\section*{Why does the dissociation rate of a hot diatomic vapour contain squared cumulative populations?}

\textbf{Question.} I am modelling a hot-wall process chamber in which a trace of I$_2$ vapour travels in a carrier gas at 1200 K. Collisions move each molecule up and down its vibrational ladder one quantum at a time, and a molecule that steps above the top level $N$ falls apart. My estimate of the dissociation rate is the Boltzmann fraction in level $N$ times the rate of the last step, $n\,k_{N\to N+1}f_N$. A colleague uses a sum over all levels, with the square of a cumulative population in each term. Where does the square come from, and how far apart are the two rates?

\bigskip
\textbf{Answer.} The square comes from a steady state in which lost molecules are replaced by thermal ones. One factor is the flux through a rung and the other comes from normalising the populations. The problems below build this up and end with your chamber.

\subsection*{Premises and notation}

The bound levels are $v=0,\dots,N$, and level $N+1$ is absorbing: a molecule that arrives there is lost and its atoms do not recombine. Carrier molecules of number density $n$, in equilibrium at temperature $T$, cause all the transitions. The rate coefficients $k_{v\to v\pm1}$ (volume per time) are positive, except that $k_{0\to-1}=0$. Let $f_v$ be the Boltzmann fractions, normalised over the bound levels, and let
\begin{equation}
S_v=\sum_{u=0}^{v}f_u,\qquad S_N=1 .
\end{equation}
The actual steady fractions are $c_v$, with $\sum_{v=0}^{N} c_v=1$ and $c_{N+1}=0$. The rate $k_d$ is the number of molecules dissociating per unit time, divided by the number of bound molecules. Each lost molecule is replaced by a fresh one whose level is drawn from $f_v$.

\subsection*{Problem 1: the flux through one rung}

\emph{Find the net upward flux $J_v$ from level $v$ to level $v+1$ in the steady state.}

\textbf{Solution.} Per bound molecule, the net flux is
\begin{equation}
J_v=n\,k_{v\to v+1}\,c_v-n\,k_{v+1\to v}\,c_{v+1}\quad(v<N),\qquad
J_N=n\,k_{N\to N+1}\,c_N .
\label{flux}
\end{equation}
Level $v$ gains $J_{v-1}$ from below, loses $J_v$ upward and receives the feed $k_d f_v$. The steady master equation is therefore
\begin{equation}
0=J_{v-1}-J_v+k_d f_v,\qquad J_{-1}=0 .
\end{equation}
Adding these equations from level 0 to level $v$ cancels the intermediate fluxes and leaves
\begin{equation}
J_v=k_d S_v .
\label{cumulative}
\end{equation}
Everything fed in at or below $v$ must leave through the rung above $v$. At the top, $J_N=k_d$, so loss and feed balance. This is the first factor of $S_v$.

\subsection*{Problem 2: the depleted populations}

\emph{Find the ratio $\phi_v=c_v/f_v$ of the actual to the Boltzmann population.}

\textbf{Solution.} Detailed balance between bound levels reads
\begin{equation}
k_{v\to v+1}f_v=k_{v+1\to v}f_{v+1}\qquad(v<N).
\end{equation}
Insert $c_v=f_v\phi_v$ into \eqref{flux} and use this relation in the downward term. With $\phi_{N+1}=0$, one formula covers every rung:
\begin{equation}
J_v=n\,k_{v\to v+1}f_v\,(\phi_v-\phi_{v+1}) .
\end{equation}
Equating this to \eqref{cumulative} gives the drop of $\phi$ across the rung. Adding the drops from $v$ to the absorbing level gives
\begin{equation}
\phi_v=k_d\sum_{u=v}^{N}\frac{S_u}{n\,k_{u\to u+1}f_u} .
\label{phi}
\end{equation}
Each term is positive, so $\phi_v$ falls strictly as $v$ rises. Its average $\sum_v f_v\phi_v=\sum_v c_v$ equals 1. For $N\ge1$ it follows that $\phi_0>1>\phi_N$: the top level holds less than its Boltzmann share.

\subsection*{Problem 3: the rate}

\emph{Determine $k_d$ and compare it with the equilibrium estimate.}

\textbf{Solution.} The populations must add up to 1. Multiply \eqref{phi} by $f_v$, sum over $v$ and exchange the order of the sums:
\begin{equation}
1=k_d\sum_{u=0}^{N}\frac{S_u}{n\,k_{u\to u+1}f_u}\sum_{v=0}^{u}f_v .
\end{equation}
The inner sum is $S_u$, the second factor. Hence
\begin{equation}
\boxed{\;\frac1{k_d}=\sum_{v=0}^{N}\frac{S_v^2}{n\,k_{v\to v+1}f_v}\;}
\label{main}
\end{equation}
Your estimate is $k_{\mathrm{eq}}=n\,k_{N\to N+1}f_N$. Since $S_N=1$, the last term of \eqref{main} is $1/k_{\mathrm{eq}}$. The other terms are positive, so $k_d<k_{\mathrm{eq}}$ for $N\ge1$. Equation \eqref{phi} at $v=N$ also gives
\begin{equation}
\phi_N=\frac{k_d}{k_{\mathrm{eq}}} .
\end{equation}
The rate is reduced by the same factor as the population of the top level.

\subsection*{Problem 4: the same sum as a waiting time}

\emph{Let $\tau_v$ be the mean time a molecule now in level $v$ takes to reach $N+1$. Relate it to $k_d$.}

\textbf{Solution.} Conditioning on the next transition gives, with $\tau_{N+1}=0$,
\begin{equation}
n\,k_{v\to v+1}(\tau_{v+1}-\tau_v)+n\,k_{v\to v-1}(\tau_{v-1}-\tau_v)=-1 .
\end{equation}
Multiply by $f_v$, apply detailed balance to the second term, and write $g_v=n\,k_{v\to v+1}f_v$:
\begin{equation}
g_v(\tau_v-\tau_{v+1})-g_{v-1}(\tau_{v-1}-\tau_v)=f_v ,\qquad g_{-1}=0 .
\end{equation}
Summing from level 0 to level $v$ gives $g_v(\tau_v-\tau_{v+1})=S_v$, and therefore
\begin{equation}
\tau_v=\sum_{u=v}^{N}\frac{S_u}{n\,k_{u\to u+1}f_u}=\frac{\phi_v}{k_d},
\qquad \sum_{v=0}^{N}f_v\tau_v=\frac1{k_d} .
\label{tau}
\end{equation}
So $1/k_d$ is the mean first-passage time for a thermal start. A start in level 0 gives $\tau_0$, which has the \emph{first} power of $S_v$. The power depends on where the molecules start.

\subsection*{Problem 5: a harmonic ladder}

\emph{Let the levels be equally spaced by $\varepsilon$ and nondegenerate, with $k_{v\to v+1}=(v+1)k_{0\to1}$. Find $k_d/k_{\mathrm{eq}}$ and its limit for a long ladder.}

\textbf{Solution.} With $q=e^{-\varepsilon/k_BT}$, the geometric series gives
\begin{equation}
f_v=\frac{(1-q)\,q^v}{1-q^{N+1}},\qquad S_v=\frac{1-q^{v+1}}{1-q^{N+1}} .
\end{equation}
Multiplying \eqref{main} by $k_{\mathrm{eq}}$ and using $f_N/f_v=q^{N-v}$,
\begin{equation}
\frac{k_{\mathrm{eq}}}{k_d}=\sum_{v=0}^{N}\frac{N+1}{v+1}\,q^{N-v}S_v^2 .
\label{harmonic}
\end{equation}
Count downward from the top with $j=N-v$. For $0\le j\le N$,
\begin{equation}
(j+1)(N+1-j)-(N+1)=j(N-j)\ge0
\quad\Rightarrow\quad \frac{N+1}{N+1-j}\le j+1 .
\end{equation}
Because $S_v\le1$, each term of \eqref{harmonic} is at most $(j+1)q^j$. The infinite series of these bounds sums to $1/(1-q)^2$, which gives
\begin{equation}
(1-q)^2<\frac{k_d}{k_{\mathrm{eq}}} .
\end{equation}
The same summable bound permits the limit $N\to\infty$ term by term at fixed $q$. At fixed $j$, both $S_{N-j}$ and $(N+1)/(N+1-j)$ tend to 1, so
\begin{equation}
\lim_{N\to\infty}\frac{k_d}{k_{\mathrm{eq}}}=\Bigl(\sum_{j=0}^{\infty}q^j\Bigr)^{-1}=1-q .
\end{equation}
In this limit, closer spacing relative to $k_BT$ means a larger correction.

\subsection*{Problem 6: the vapour at 1200 K}

\emph{Evaluate both rates for a model of the trace vapour in your chamber.}

\textbf{Solution.} I use the harmonic ladder of Problem 5 with these assumed parameters: a quantum $\varepsilon=$ 25 meV, a top level $N=$ 59, and a collisional relaxation rate $n\,k_{1\to0}=$ 50000 s$^{-1}$. The absorbing level then lies 1.50 eV above the ground level. The numbers below belong to this model, not to measured I$_2$.

The thermal energy is $k_BT=$ 103 meV, so $q=$ 0.785. Detailed balance fixes the first upward rate:
\begin{equation}
n\,k_{0\to1}=q\,n\,k_{1\to0} .
\end{equation}
This is 3.93 × 10⁴ s$^{-1}$. The equilibrium estimate becomes
\begin{equation}
k_{\mathrm{eq}}=(N+1)\,n\,k_{0\to1}\,f_N ,
\end{equation}
with the value 0.323 s$^{-1}$. The sum \eqref{harmonic} equals 4.99. Dividing by it gives

\begin{center}
$k_d=$ 0.0647 s$^{-1}$, \quad $k_d/k_{\mathrm{eq}}=$ 0.200, \quad $1/k_d=$ 15.4 s.
\end{center}

The long-ladder limit $1-q$ would give the ratio 0.215. Equations \eqref{phi} and \eqref{tau} show where the depletion sits:

\begin{center}
\begin{tabular}{ccc}
level & $\phi_v=c_v/f_v$ & $\tau_v$ (s)\\ \hline
$N$ & 0.200 & 3.09\\
$N-1$ & 0.360 & 5.57\\
$N-4$ & 0.672 & 10.4\\
$N-9$ & 0.891 & 13.8
\end{tabular}
\end{center}

Your estimate assumes $\phi_N=1$, whereas the steady state has the first entry of the table. That entry is the whole difference between the two rates.

How does the gap between the two rates change with temperature? The plot shows $k_d/k_{\mathrm{eq}}$ against $T$ for this ladder, with $\varepsilon=$ 25 meV and $N=$ 59 held fixed, together with the long-ladder limit $1-q$. The ratio falls as the gas gets hotter, so your estimate is too high by a growing factor, and the limit follows the full sum closely from slightly above.

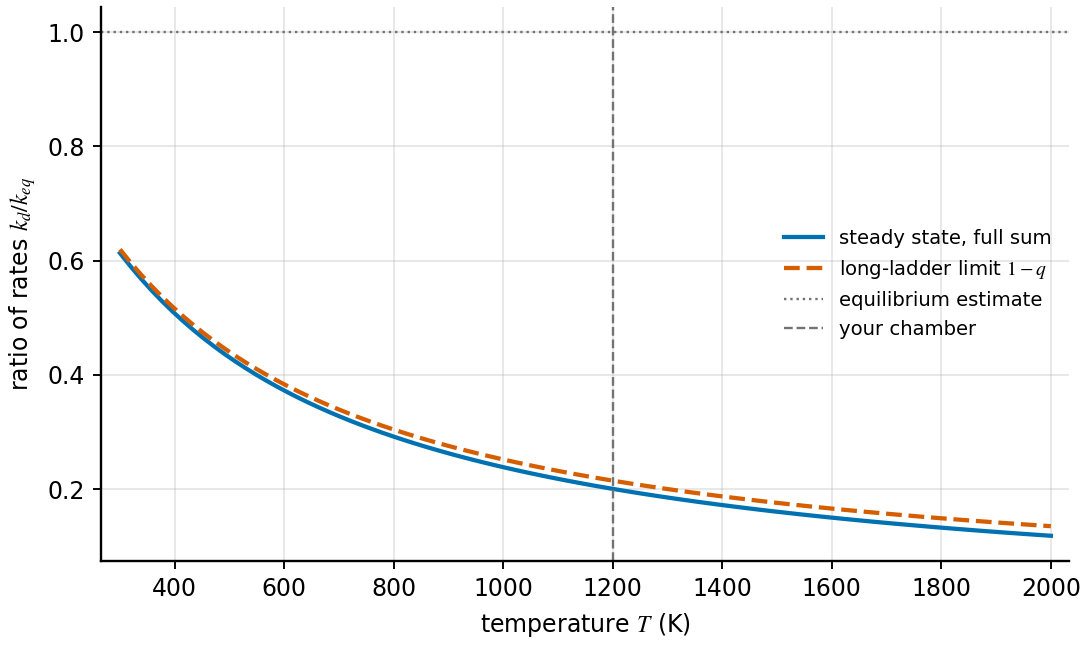

Replacing every $S_v$ by 1 in \eqref{main} changes $k_d$ by less than a thousandth in this model. Since $S_v^2\le S_v\le1$, the rate $1/\tau_0$ for a feed into the ground level lies between these two values. Here, then, the square hardly affects the number; the sum over the rungs does. The rate to use in this model is $k_d=$ 0.0647 s$^{-1}$, not $k_{\mathrm{eq}}=$ 0.323 s$^{-1}$.